Appendix: The thin-foil limit of the apparent mismatch and its first thickness correction

1. Result and conventions

A coherent (001) layer of thickness h lies on a deep substrate. The axes x, y and z run along [100], [010] and [001]; z = 0 is the interface and z = h the free surface. A cross-sectional foil of thickness t occupies |x| < t/2 and is long in y. The relaxed layer has the cubic lattice parameter a_S(1 + f), where a_S is that of the substrate. Strains of the layer are counted from its relaxed state, tensile strains and stresses are positive, and all relations are of first order in f. The apparent mismatch m is the relative excess of the layer's lattice parameter along z over a_S, so that m = f + ε_zz.

Before thinning, ε_xx = ε_yy = −f and σ_zz = 0. This gives ε_zz = 2fC₁₂/C₁₁ and

m_bulk = f(1 + 2C₁₂/C₁₁).

In a very thin foil σ_xx = σ_zz = 0, while coherence along y keeps ε_yy = −f. The two stress conditions give ε_xx = ε_zz = fC₁₂/(C₁₁ + C₁₂), hence

m_thin = f(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = m_bulk C₁₁/(C₁₁ + C₁₂).

2. Where the assumption enters

The assumption examined here is t ≪ h. It enters when σ_xx = 0, which holds on the two foil faces, is extended to the whole interior of the layer. The uniform state obtained in this way satisfies the conditions on the foil faces and on the free surface z = h. It fails at the interface: the layer would expand along x, whereas the substrate would not, and the displacement would be discontinuous. The correction therefore comes from the interface.

To find it, let layer and substrate have the same elastic constants. Thinning removes from the layer's faces the stress σ_xx = −S of the bulk state, with

S = f(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/C₁₁.

The relaxation field is thus produced by a normal traction S on both faces for 0 < z < h, with no further strain along y. For h ≫ t the region near the interface can be treated as an infinite strip loaded for all z > 0.

3. Response to a sinusoidal load

With no strain along y, the relaxation field obeys

ε_xx = ασ_xx − βσ_zz,  ε_zz = ασ_zz − βσ_xx,  2ε_xz = σ_xz/C₄₄,
α = C₁₁/(C₁₁² − C₁₂²),  β = C₁₂/(C₁₁² − C₁₂²).

Let the faces x = ±b, with b = t/2, carry the normal traction τ sin kz and no shear. Angle brackets denote the mean over the foil thickness. Equilibrium along z, averaged over x, gives ∂⟨σ_zz⟩/∂z = 0, because the faces carry no shear. For a sinusoidal field this means ⟨σ_zz⟩ = 0, and therefore

⟨ε_zz⟩ = −β⟨σ_xx⟩ = −βτΓ(kb) sin kz.

Here Γ is the ratio of the mean stress to the face traction. It follows from a stress function Φ = F(x) sin kz with σ_xx = ∂²Φ/∂z², σ_zz = ∂²Φ/∂x² and σ_xz = −∂²Φ/∂x∂z. Compatibility of the strains requires

F'''' − 2Dk²F'' + k⁴F = 0,  D = (C₁₁² − C₁₂² − 2C₁₂C₄₄)/(2C₁₁C₄₄).

For −1 < D < 1 the solutions even in x are cosh(λkx) with λ = c ± id, where c = √[(1 + D)/2] and d = √[(1 − D)/2]. Zero shear on the faces means F'(b) = 0, which fixes F up to a factor. Since Γ = ⟨F⟩/F(b), the result with s = kb is

Γ(s) = 2cd[cosh(2cs) − cos(2ds)] / {s[d sinh(2cs) + c sin(2ds)]}.

For small s, Γ = 1 − s⁴/45 + …, so a slowly varying load relaxes the foil as in the thin limit. For large s, Γ approaches 2c/s, so a rapidly varying load is averaged out.

4. The interface profile

The step load is S/2 + (S/2) sgn z. Its constant part contributes −βS/2 to ⟨ε_zz⟩. With sgn z = (2/π)∫₀^∞ sin(kz)/k dk, the complete relaxation strain is

⟨ε_zz⟩ = −(βS/2)[1 + g(z)],  g(z) = (2/π)∫₀^∞ Γ(kb) sin(kz)/k dk.

Since βS = m_bulk − m_thin, the local mismatch, averaged over the foil thickness, is

m(z) = m_thin + (m_bulk − m_thin)[1 − g(z)]/2.

The function g is odd and continuous, so g(0) = 0: at the interface m lies midway between the two limits. Deep in the layer g tends to 1. The approach is exponential, because Γ has no pole on the real axis and is analytic in a strip around it.

5. The first correction

Let m_av be the mean of m(z) over the layer thickness. The deficit [1 − g]/2, integrated from the interface upwards, defines a length δ. Integrating sin(kz) over z > 0 with a convergence factor gives 1/k, and thus

δ = κt,  κ = (1/2π)∫₀^∞ [1 − Γ(s)]/s² ds.

The integrand starts as s²/45 and approaches (1 − 2c/s)/s² at large s, so the integral converges. The layer average becomes

m_av = m_thin + (m_bulk − m_thin)κt/h,

or, relative to the thin limit,

m_av/m_thin = 1 + κ(C₁₂/C₁₁)(t/h).

The relaxation thus acts as if a slice of thickness δ next to the interface had stayed in the bulk state and the rest of the layer had relaxed completely. Extending the integral beyond z = h and ignoring the residual tractions of the strip solution on the free surface change m_av by terms that are exponentially small in h/t. No term in (t/h)² arises.

6. Size in the setting

The model represents a Si₁₋ₓGeₓ layer with x = 0.3, h = 60 nm and t = 10 nm on silicon. Its mismatch is an assumed f = 1.2 percent. Layer and substrate are both assigned the compiled silicon values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018); for the layer this is an assumption. The numbers below are therefore those of the model.

The elastic constants give D = 0.500 and κ = 0.0522. The unrelaxed slice has the equivalent thickness δ = 0.522 nm. The apparent mismatches are:

Bulk state, m_bulk: 2.126 percent
Thin-foil limit, m_thin: 1.534 percent
At the interface, m(0): 1.830 percent
Layer average, m_av: 1.539 percent

The correction m_av − m_thin is 0.0052 percentage points, or 0.34 percent of m_thin. Of the drop from m_bulk to m_thin, the layer average loses a fraction of 0.87 percent, although t/h is 0.17. The small factor κ makes the difference: half of the drop is missing at the interface, but the deficit integrated over z amounts to a slice much thinner than the foil.

How does the local mismatch pass from its interface value to the thin-foil limit? The plot shows m(z) for h ≫ t, with t = 10 nm, f = 1.2 percent and the silicon elastic constants, together with the levels m_bulk and m_thin. The curve starts midway between the two levels, reaches m_thin within half a foil thickness and dips slightly below it before returning, so that part of the deficit next to the interface is cancelled in the integral.

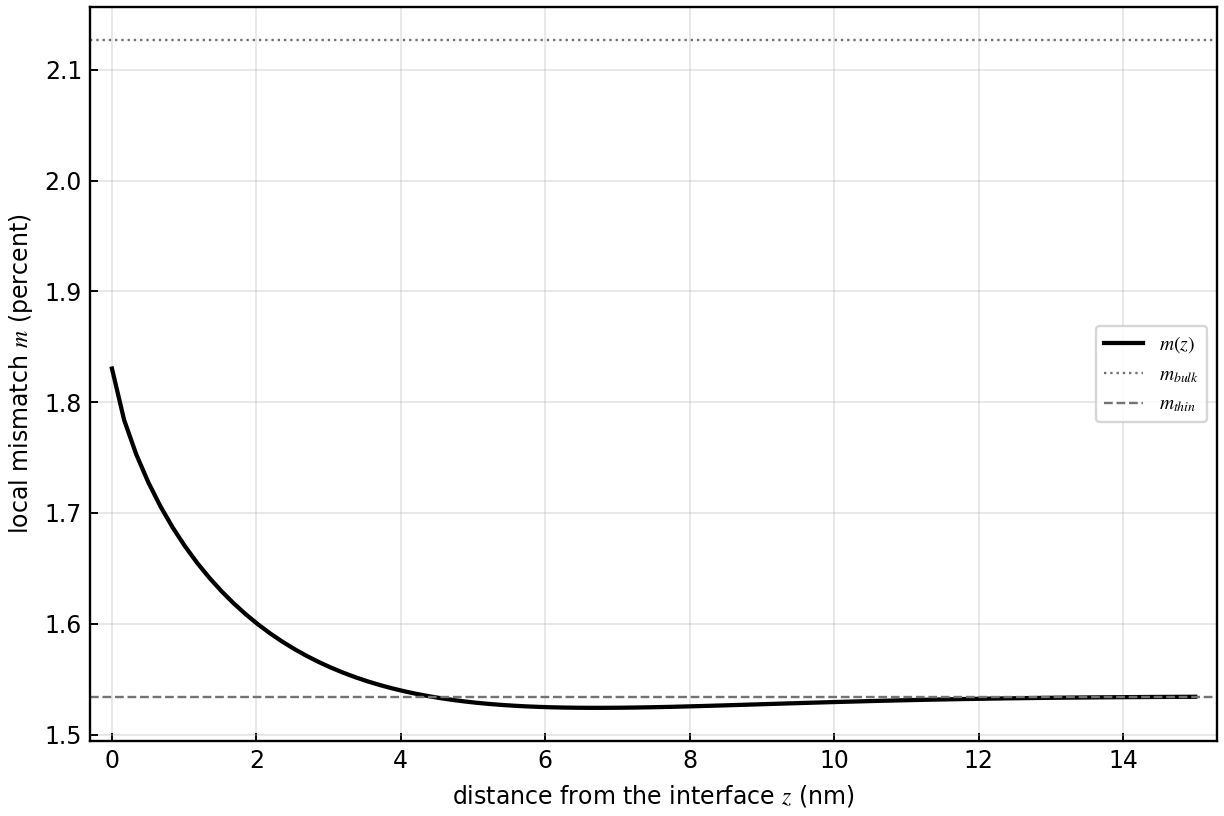

These values rest on linear elasticity, equal elastic constants in layer and substrate, a deep substrate, a foil long in y with faces normal to [100], and h ≫ t.